\section*{Premises and notation}

I want the depth to which a palladium chloride solution has activated the wall of a narrow through-via in glass after a time $t$. The via is a straight cylinder of radius $r$ and length $H$, open at both ends. I measure $z$ from one mouth along the axis and $\rho$ from the axis outwards. The two mouths face the same bath, so the plane $z=H/2$ is a plane of symmetry, and I work with the half $0\le z\le H/2$.

Amounts are counted in moles of palladium. $C(\rho,z,t)$ is the amount dissolved per volume of liquid, and $G\,\theta(z,t)$ is the amount bound per area of cylinder wall. $G$ is the capacity of the wall and $\theta$ its coverage, with $0\le\theta\le1$. These are my premises.

\begin{enumerate}
\item The liquid in the via is at rest. Dissolved palladium moves by diffusion with one constant coefficient $D$.
\item At $t=0$ the via is filled with palladium-free liquid and its wall is bare. For $t>0$ the concentration across each mouth is held at $c_0$.
\item Adsorption is irreversible, stops at the capacity $G$, and has the rate
\begin{equation}
G\,\frac{\partial\theta}{\partial t}=k\,C_w\,(1-\theta),
\label{eq:rate}
\end{equation}
where $C_w$ is the concentration in the liquid at the wall and $k$ is a rate constant with the dimension of a velocity.
\item The concentration is nearly uniform over each cross-section, so that $C_w$ may be replaced by the cross-sectional mean. I derive the condition for this below.
\end{enumerate}

Two dimensionless groups will decide the matter:
\begin{equation}
\beta=\frac{r c_0}{2G},\qquad \tau=\frac{k c_0 t}{G}.
\label{eq:groups}
\end{equation}
The first compares the palladium in a filled slice of liquid, $\pi r^2c_0$ per length, with the palladium on a full wall, $2\pi rG$ per length. The second is the time in units of the filling time $G/(kc_0)$ of a wall that sees the bath concentration. The result I am after belongs to $\beta\ll1$ and $\tau\gg1$.

\section*{From three dimensions to one}

Inside the liquid, diffusion with axial symmetry reads
\begin{equation}
\frac{\partial C}{\partial t}=D\left[\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial C}{\partial\rho}\right)+\frac{\partial^2C}{\partial z^2}\right].
\end{equation}
I define the mean $\bar C=(2/r^2)\int_0^rC\rho\,d\rho$, multiply the equation by $2\rho/r^2$ and integrate from $0$ to $r$. The radial term is a total derivative and leaves its value at the wall:
\begin{equation}
\frac{\partial\bar C}{\partial t}=D\frac{\partial^2\bar C}{\partial z^2}+\frac{2D}{r}\left.\frac{\partial C}{\partial\rho}\right|_{\rho=r}.
\end{equation}
What diffuses into the wall is what binds there, so $-D\,\partial C/\partial\rho|_{r}=G\,\partial\theta/\partial t$. Hence
\begin{equation}
\frac{\partial\bar C}{\partial t}+\frac{2G}{r}\frac{\partial\theta}{\partial t}=D\frac{\partial^2\bar C}{\partial z^2}.
\label{eq:balance}
\end{equation}
This is the palladium balance of a slice. The factor $2/r$ is the wall area per volume of liquid.

To close the system I need $C_w$ in terms of $\bar C$. Let $q=G\,\partial\theta/\partial t$ be the flux into the wall, and take the axial and time-derivative terms as uniform over the section. Then the radial term is uniform too, and the radial profile is a parabola whose slope at the wall is $-q/D$:
\begin{equation}
C(\rho)=C(0)-\frac{q\rho^2}{2Dr}.
\end{equation}
Its mean is $C(0)-qr/(4D)$ and its wall value is $C(0)-qr/(2D)$. The difference is $qr/(4D)$, and since $q\le kC_w$ by \eqref{eq:rate},
\begin{equation}
\frac{\bar C-C_w}{C_w}\le\frac{kr}{4D}.
\label{eq:radial}
\end{equation}
For $kr/(4D)\ll1$ I may set $C_w=\bar C$, and from here on I write $C(z,t)$ for both.

\section*{The sharp front}

I first take the limiting picture in which the wall is full up to a depth $L(t)$ and bare beyond it, with no dissolved palladium ahead of $L$. A later section shows how this picture emerges from \eqref{eq:rate}.

I integrate \eqref{eq:balance} over a short interval from $L-\delta$ to $L+\delta$. The concentration is continuous and vanishes at $L$, so the liquid in the interval contributes nothing as $\delta\to0$. The covered length in the interval grows at the rate $dL/dt$. On the right, the slope ahead of the front is zero, and the slope behind it remains:
\begin{equation}
\frac{2G}{r}\frac{dL}{dt}=-D\left.\frac{\partial C}{\partial z}\right|_{z=L^-}.
\label{eq:stefan}
\end{equation}

Behind the front the wall is full and takes nothing more. If I also drop the storage term $\partial C/\partial t$ there, \eqref{eq:balance} reduces to $\partial^2C/\partial z^2=0$. With $C(0)=c_0$ and $C(L)=0$ the profile is a straight line,
\begin{equation}
C=c_0\left(1-\frac zL\right),
\label{eq:linear}
\end{equation}
and its slope is $-c_0/L$. Equation \eqref{eq:stefan} becomes
\begin{equation}
L\frac{dL}{dt}=\frac{rDc_0}{2G}.
\end{equation}
The left side is $\tfrac12\,d(L^2)/dt$. Integrating from $L=0$ at $t=0$ gives
\begin{equation}
\boxed{L=\left(\frac{rDc_0t}{G}\right)^{1/2}}
\label{eq:main}
\end{equation}

The dropped storage can be sized from the line itself. The mean concentration behind the front is $c_0/2$, so the liquid there holds $\pi r^2Lc_0/2$, while the wall holds $2\pi rLG$. The ratio is $rc_0/(4G)=\beta/2$. The next section turns this estimate into a correction to $L$.

\section*{Keeping the palladium stored in the liquid}

I keep the sharp front but restore $\partial C/\partial t$. Behind the front I have to solve $\partial C/\partial t=D\,\partial^2C/\partial z^2$ with $C(0,t)=c_0$, $C(L,t)=0$ and condition \eqref{eq:stefan}. I try a front that moves as $L=2\lambda\sqrt{Dt}$ with a constant $\lambda$, and the profile
\begin{equation}
C=c_0\left[1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda}\right],\qquad \eta=\frac{z}{2\sqrt{Dt}}.
\end{equation}
Both boundary values are right, since $\eta=0$ at the mouth and $\eta=\lambda$ at the front. The diffusion equation also holds. Differentiating $\operatorname{erf}\eta$ once in time gives $-(2/\sqrt\pi)\,e^{-\eta^2}\eta/(2t)$, and $D$ times its second derivative in $z$ gives the same expression.

The slope at the front is
\begin{equation}
\left.\frac{\partial C}{\partial z}\right|_{L^-}=-\frac{c_0\,e^{-\lambda^2}}{\sqrt{\pi Dt}\,\operatorname{erf}\lambda},
\end{equation}
and the front speed is $dL/dt=\lambda\sqrt{D/t}$. I put both into \eqref{eq:stefan} and cancel $\sqrt{D/t}$. What is left is a condition on $\lambda$ alone:
\begin{equation}
f(\lambda)\equiv\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\beta.
\label{eq:lambda}
\end{equation}
Each factor of $f$ that depends on $\lambda$ is positive and grows with $\lambda>0$. Since $f$ runs from zero to infinity, there is one positive root for each $\beta>0$.

For small $\beta$ I need the series of $f$. Put $y=e^{\lambda^2}\int_0^\lambda e^{-s^2}ds$, so that $f=2\lambda y$. Differentiation gives $y'=1+2\lambda y$ with $y(0)=0$. Inserting $y=\sum_n a_n\lambda^{2n+1}$ yields $a_0=1$ and $(2n+1)a_n=2a_{n-1}$, hence
\begin{equation}
f=2\lambda^2\left(1+\frac{2\lambda^2}{3}+\frac{4\lambda^4}{15}+\dots\right).
\end{equation}
All coefficients are positive, so $2\lambda^2<\beta$. Solving for $2\lambda^2$ order by order gives $2\lambda^2=\beta-\beta^2/3+\dots$, and therefore
\begin{equation}
L^2=4\lambda^2Dt=2\beta Dt\left(1-\frac\beta3+\dots\right)=\frac{rDc_0t}{G}\left(1-\frac\beta3+\dots\right).
\label{eq:corr}
\end{equation}
So \eqref{eq:main} is the limit $\beta\to0$ of the sharp-front problem with storage. At finite $\beta$ it overestimates the depth, by the relative amount $\beta/6$ to first order. This is the meaning of the condition $rc_0\ll2G$.

\section*{How fast is fast?}

Now I drop the sharp front and use the rate law \eqref{eq:rate}. I again take $\beta\ll1$ and omit $\partial C/\partial t$, and I treat the half-via as long, with $C$ and $\theta$ vanishing far ahead. The useful variable is the accumulated exposure
\begin{equation}
\varphi(z,t)=\frac kG\int_0^tC(z,t')\,dt'.
\end{equation}
Dividing \eqref{eq:rate} by $1-\theta$ and integrating from the bare wall gives
\begin{equation}
\theta=1-e^{-\varphi}.
\label{eq:theta}
\end{equation}
Integrating \eqref{eq:balance} over time, without the storage term, gives $(2G/r)\theta=(DG/k)\,\partial^2\varphi/\partial z^2$. With \eqref{eq:theta} this is an ordinary differential equation in $z$ at each instant:
\begin{equation}
\ell^2\frac{\partial^2\varphi}{\partial z^2}=1-e^{-\varphi},\qquad \ell^2=\frac{rD}{2k}.
\label{eq:phi}
\end{equation}
Time enters through the mouth value $\varphi(0,t)=kc_0t/G=\tau$.

I multiply \eqref{eq:phi} by $\partial\varphi/\partial z$ and integrate from far ahead, where $\varphi$ and its slope vanish. The exposure falls with depth, so the negative root applies:
\begin{equation}
\ell\frac{\partial\varphi}{\partial z}=-g(\varphi),\qquad g(\varphi)=\sqrt{2\left(\varphi-1+e^{-\varphi}\right)}.
\label{eq:first}
\end{equation}

The total covered length follows without a further integration. I define $L_e=\int_0^\infty\theta\,dz$, the length of full wall that would hold the same palladium. By \eqref{eq:phi} and \eqref{eq:first},
\begin{equation}
L_e=\ell^2\int_0^\infty\frac{\partial^2\varphi}{\partial z^2}\,dz=-\ell^2\left.\frac{\partial\varphi}{\partial z}\right|_{0}=\ell\,g(\tau).
\end{equation}
Since $2\ell^2\tau=rDc_0t/G$, which is the square of the sharp-front depth $L$ in \eqref{eq:main}, this is
\begin{equation}
L_e=L\left(1-\frac{1-e^{-\tau}}{\tau}\right)^{1/2}.
\label{eq:Le}
\end{equation}
For $\tau\to\infty$ the bracket tends to one and $L_e/L\to1$. Fast adsorption therefore means $kc_0t/G\gg1$.

The front must also be narrow compared with $L$. Separating \eqref{eq:first} gives the distance between two coverages. By \eqref{eq:theta}, coverage $9/10$ belongs to $\varphi=\ln10$ and coverage $1/10$ to $\varphi=\ln(10/9)$, so the distance between them is
\begin{equation}
w=\ell\int_{\ln(10/9)}^{\ln10}\frac{d\varphi}{g(\varphi)}=3.45\,\ell .
\label{eq:w}
\end{equation}
Once the mouth coverage has passed $9/10$, this width no longer depends on time. The depth grows as $\sqrt t$, so $w/L$ falls as $1/\sqrt t$ and the step profile of the sharp-front section is reached.

The concentration confirms the picture. Separating \eqref{eq:first} between the mouth and depth $z$ gives $z/\ell=\int_\varphi^\tau ds/g(s)$. Differentiating this in time at fixed $z$ gives $\partial\varphi/\partial t=(kc_0/G)\,g(\varphi)/g(\tau)$, and since $C=(G/k)\,\partial\varphi/\partial t$,
\begin{equation}
C=c_0\,\frac{g(\varphi)}{g(\tau)},\qquad -D\frac{\partial C}{\partial z}=\frac{Dc_0}{L_e}\,\theta .
\label{eq:flux}
\end{equation}
The second relation uses $g\,g'=1-e^{-\varphi}=\theta$. Where the wall is full the flux is uniform and equals $Dc_0/L_e$, as the straight line \eqref{eq:linear} requires. Where the wall is bare the flux is zero. One more derivative gives $\ell^2\,\partial^2C/\partial z^2=C(1-\theta)$, which is the slice balance with the rate law inserted.

I still have to reconcile a large $\tau$ with the small $kr/(4D)$ that \eqref{eq:radial} demands. The definitions give
\begin{equation}
\tau=\frac{kr}{D}\left(\frac Lr\right)^2 .
\label{eq:compat}
\end{equation}
Both conditions can hold together if $L\gg r$. This is where the narrowness of the via enters.

\section*{The end of the advance in a through-via}

A through-via has no bottom. Two fronts enter, one from each mouth, and in the sharp-front limit they meet at $z=H/2$. Setting $L=H/2$ in \eqref{eq:main} gives the meeting time
\begin{equation}
t_*=\frac{GH^2}{4rDc_0}.
\label{eq:tstar}
\end{equation}
Equation \eqref{eq:main} applies for $t\le t_*$.

With a finite rate constant the middle of the via is not full at $t_*$, and I want a guaranteed time. Here I keep the storage term and the finite length. Integrating \eqref{eq:balance} over time from the initial state gives
\begin{equation}
\frac{DG}{k}\frac{\partial^2\varphi}{\partial z^2}=\frac{2G}{r}\theta+C .
\end{equation}
The reaction removes palladium from the liquid and never returns it, so the maximum principle for the diffusion equation gives $0\le C\le c_0$. With $0\le\theta\le1$ the right side lies between zero and $2G/r+c_0$, hence
\begin{equation}
0\le\frac{\partial^2\varphi}{\partial z^2}\le\frac{1+\beta}{\ell^2}.
\label{eq:curv}
\end{equation}
By symmetry $\partial\varphi/\partial z=0$ at $z=H/2$. The lower bound then makes $\varphi$ non-increasing from the mouth to the middle, so the middle has the lowest coverage of the whole wall. Let $\varphi_m$ be the exposure there. Integration by parts gives
\begin{equation}
\tau-\varphi_m=\int_0^{H/2}z\,\frac{\partial^2\varphi}{\partial z^2}\,dz\le\frac{(1+\beta)H^2}{8\ell^2}=(1+\beta)\frac{kc_0t_*}{G}.
\end{equation}
The last step inserts $\ell^2=rD/(2k)$ and \eqref{eq:tstar}. With \eqref{eq:theta}, the coverage anywhere on the wall obeys
\begin{equation}
\theta\ge1-\exp\left\{-\frac{kc_0}{G}\left[t-(1+\beta)t_*\right]\right\},\qquad t\ge(1+\beta)t_* .
\end{equation}
If I ask for a bare fraction of at most $\varepsilon$ everywhere, it is enough to wait for
\begin{equation}
t_\varepsilon=(1+\beta)\,t_*+\frac{G}{kc_0}\ln\frac1\varepsilon .
\label{eq:teps}
\end{equation}
The first term is the diffusion time with the liquid's own content added. The second is a few filling times of the wall.

\section*{Numerical illustration: dilute palladium chloride in a glass through-via}

I set the radius to 5 $\mu$m, the glass thickness to 400 $\mu$m and the dissolved palladium in the bath to 0.05 mol/m$^3$. The via is pre-filled with palladium-free liquid, and the bath touches both faces of the glass. Three parameters of the model are assumed: a diffusion coefficient $D$ of 1000 $\mu$m$^2$/s, a wall capacity $G$ of 10⁻⁵ mol/m$^2$ and a rate constant $k$ of 40 $\mu$m/s. The results are those of this model via.

First I check the conditions. The storage group is $\beta=rc_0/(2G)=$ 0.0125, and the radial bound \eqref{eq:radial} is $kr/(4D)=$ 0.0500. I look at the via after 900 s. By then $\tau=kc_0t/G=$ 180, so the wall at the mouth has had that many filling times.

The penetration depth from each mouth follows from \eqref{eq:main}:
\begin{equation}
L=\left(\frac{rDc_0t}{G}\right)^{1/2}=150\ \mu\mathrm{m}.
\end{equation}

The corrections can be evaluated one at a time. With the liquid's content kept, the root of \eqref{eq:lambda} is $\lambda=$ 0.0789, and the sharp front stands at 149.7 $\mu$m. With the finite rate constant kept instead, \eqref{eq:Le} gives an equivalent covered length of 149.6 $\mu$m. Both lie within 1~\% of $L$.

The sharp-front depth $L$ is compared with the equivalent covered length $L_e$ from \eqref{eq:Le} as the immersion time varies, with $r=$ 5 $\mu$m, $c_0=$ 0.05 mol/m$^3$, $D=$ 1000 $\mu$m$^2$/s, $G=$ 10⁻⁵ mol/m$^2$ and $k=$ 40 $\mu$m/s held fixed. At the filling time $G/(kc_0)=$ 5 s, $L_e$ is only 0.607 of $L$. At much later times the two curves merge, and the covered length follows the square-root law.

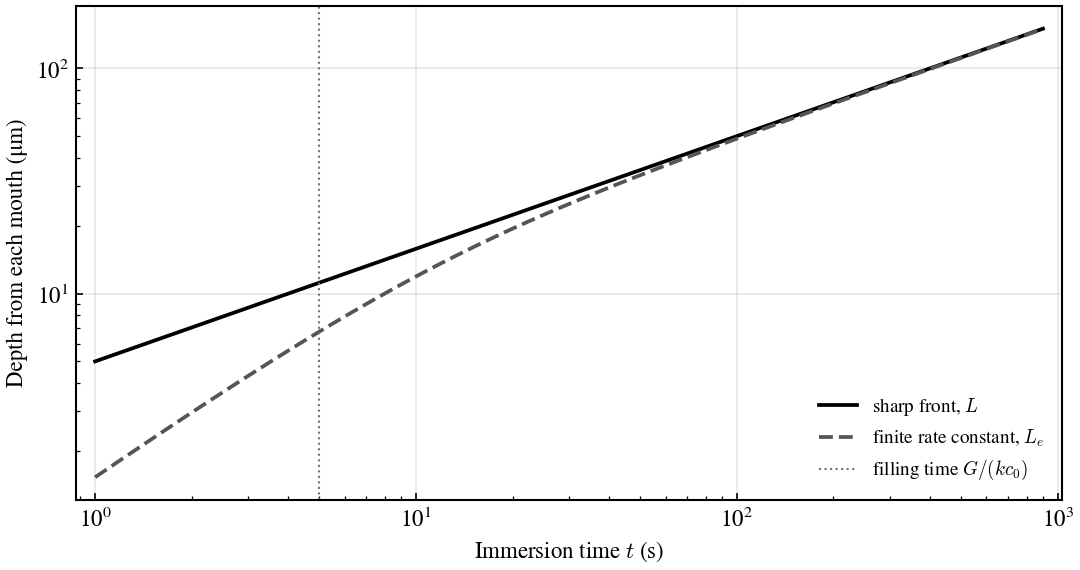

The reaction length is $\ell=$ 7.91 $\mu$m, and by \eqref{eq:w} the coverage drops from $9/10$ to $1/10$ over 27.3 $\mu$m. In the long-via profile the coverage has fallen to 1~\% at a depth of 183 $\mu$m. This is short of the middle plane at 200 $\mu$m, so treating the half-via as long is consistent at this time.

The sharp fronts meet after $t_*=$ 1600 s. For a bare fraction of at most 1~\% anywhere on the wall, \eqref{eq:teps} gives a sufficient immersion time of 1643 s. Of this, 23.0 s is the final filling term, and the rest is diffusion along the via.